\textbf{Problem.} Carbon monoxide at $p=1$ mTorr absorbs in an isolated line at $\lambda=4700$ nm. Two path lengths give the equivalent widths below, which are made up for this exercise. Their errors are independent standard deviations.

\begin{center}
\begin{tabular}{ccc}
$L$ (m) & $W$ (MHz) & $\sigma$ (MHz)\\
2 & 66.2 & 0.5\\
80 & 332 & 2
\end{tabular}
\end{center}

(a) Show that a purely Lorentzian line is excluded. (b) Infer the temperature $T$ and line strength $S$ for a Doppler line. (c) Propagate the errors.

\textbf{Conventions.} Let $\nu$ be the frequency from line centre, $u=pL/(k_BT)$ the column density of a uniform ideal gas, $S$ the cross-section integrated over $\nu$, and $\phi$ the profile of unit area. Then
\begin{equation}
W=\int_{-\infty}^{\infty}\left(1-e^{-Su\phi(\nu)}\right)d\nu .
\end{equation}
The values of $p$, $L$, $\lambda$ and the molecular mass $m=28$ amu are taken as error-free.

\textbf{Solution (a).} Take $\phi=(\gamma/\pi)/(\nu^2+\gamma^2)$ and $x=Su/(2\pi\gamma)$. Substituting $\nu=\gamma\tan(\theta/2)$ gives
\begin{equation}
\frac{dW}{dx}=\gamma\int_{-\pi}^{\pi}e^{-x(1+\cos\theta)}d\theta=2\pi\gamma e^{-x}I_0(x).
\end{equation}
Since $W(0)=0$ and $\frac{d}{dx}[xe^{-x}(I_0+I_1)]=e^{-x}I_0$, the Ladenburg--Reiche result follows:
\begin{equation}
W=2\pi\gamma\,xe^{-x}[I_0(x)+I_1(x)].
\end{equation}
It tends to $Su$ for small $x$ and to $2\sqrt{S\gamma u}$ for large $x$. Its logarithmic slope is
\begin{equation}
\frac{d\ln W}{d\ln u}=\frac{I_0}{I_0+I_1}>\frac12 ,
\end{equation}
because $I_0>I_1$. With $q=L_2/L_1$, a Lorentz line therefore requires $W_2/W_1>\sqrt q=6.32$. The data give 5.02. Raising $W_2$ and lowering $W_1$ by three standard deviations each gives 5.22, still below the bound.

\textbf{Solution (b).} Neglect collisional broadening and take $\phi=e^{-\nu^2/a^2}/(a\sqrt\pi)$, where $a=\lambda^{-1}\sqrt{2k_BT/m}$ is the $1/e$ half-width. With $\tau=Su/(\sqrt\pi\,a)$,
\begin{equation}
W=aF(\tau),\qquad F(\tau)=\int_{-\infty}^{\infty}\left(1-e^{-\tau e^{-y^2}}\right)dy .
\end{equation}
For $\tau\to\infty$, setting $y=s\sqrt{\ln\tau}$ turns the integrand into a step at $|s|=1$, so $W\to2a\sqrt{\ln\tau}$. At the longer path this limit falls 7.1 per cent below the integral, so the integral is used.

The ratio of the readings eliminates $a$:
\begin{equation}
\frac{F(q\tau_1)}{F(\tau_1)}=\frac{W_2}{W_1}.
\end{equation}
The function $\ln(1-e^{-e^v})$ is increasing and concave in $v$, and $v=\ln\tau-y^2$ is jointly concave. By Pr\'ekopa's theorem $\ln F$ is concave in $\ln\tau$. Its slope $g=\tau F'/F$ is analytic and not constant, hence strictly decreasing, and the root is unique: $\tau_1=0.494$. Then $a=W_1/F(\tau_1)=89.3$ MHz, and
\begin{equation}
T=\frac{m\lambda^2a^2}{2k_B},\qquad S=\frac{\sqrt\pi\,a\tau_1k_BT}{pL_1}.
\end{equation}

Doppler and Lorentz lines are compared through their ratios $W_2/W_1$ at fixed $q=40$, plotted against the line-centre optical depth of the shorter path, which is $\tau_1$ for the Doppler line and $2x$ for the Lorentz line. The Lorentz curve levels off towards its bound $\sqrt q$ from above and never reaches the measured ratio, whereas the Doppler curve crosses it at $\tau_1=0.494$.

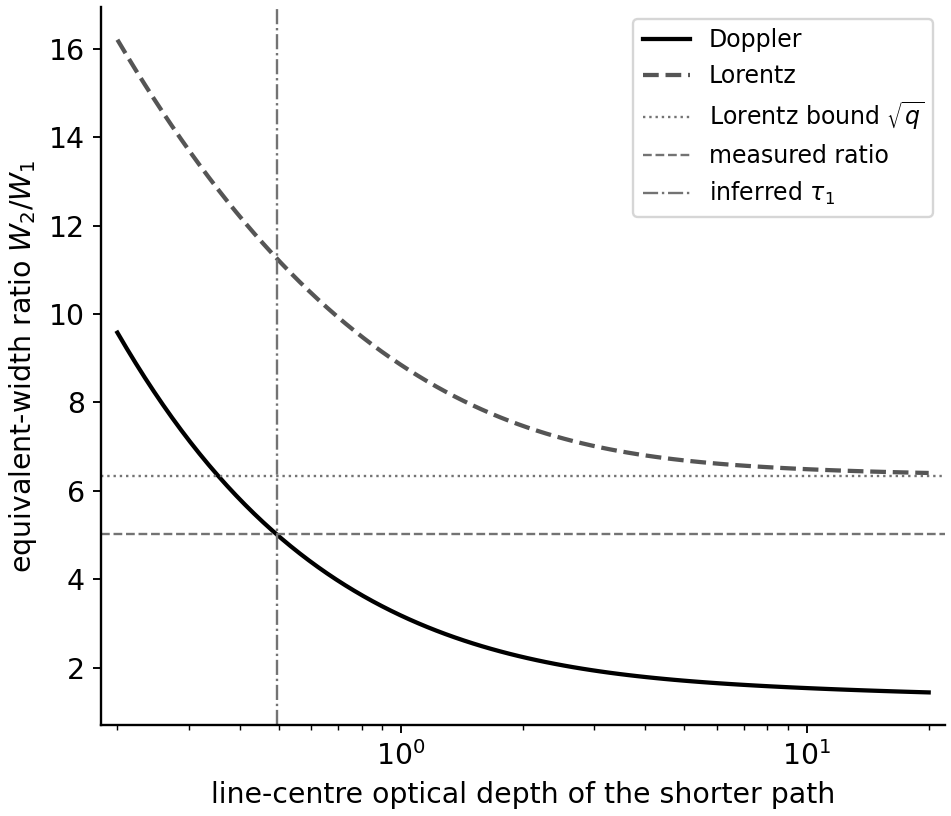

\textbf{Solution (c).} Write $\delta_i=\delta W_i/W_i$, $g_1=g(\tau_1)=0.841$ and $g_2=g(q\tau_1)=0.149$. Linearising $\ln W_i=\ln a+\ln F(\tau_i)$ gives
\begin{equation}
\frac{\delta\tau_1}{\tau_1}=\frac{\delta_1-\delta_2}{g_1-g_2},\qquad
\frac{\delta a}{a}=\frac{g_1\delta_2-g_2\delta_1}{g_1-g_2}.
\end{equation}
Since $T\propto a^2$ and $S\propto\tau_1a^3$,
\begin{equation}
\frac{\delta T}{T}=\frac{2(g_1\delta_2-g_2\delta_1)}{g_1-g_2},\qquad
\frac{\delta S}{S}=\frac{(1-3g_2)\delta_1+(3g_1-1)\delta_2}{g_1-g_2}.
\end{equation}
Adding the independent contributions in quadrature yields

\begin{center}
$T=$ 296.8 $\pm$ 4.5 K,\qquad
$S=$ 1.202 $\pm$ 0.018 nm$^2$\,MHz.
\end{center}

The long-path reading contributes the larger share of the temperature error.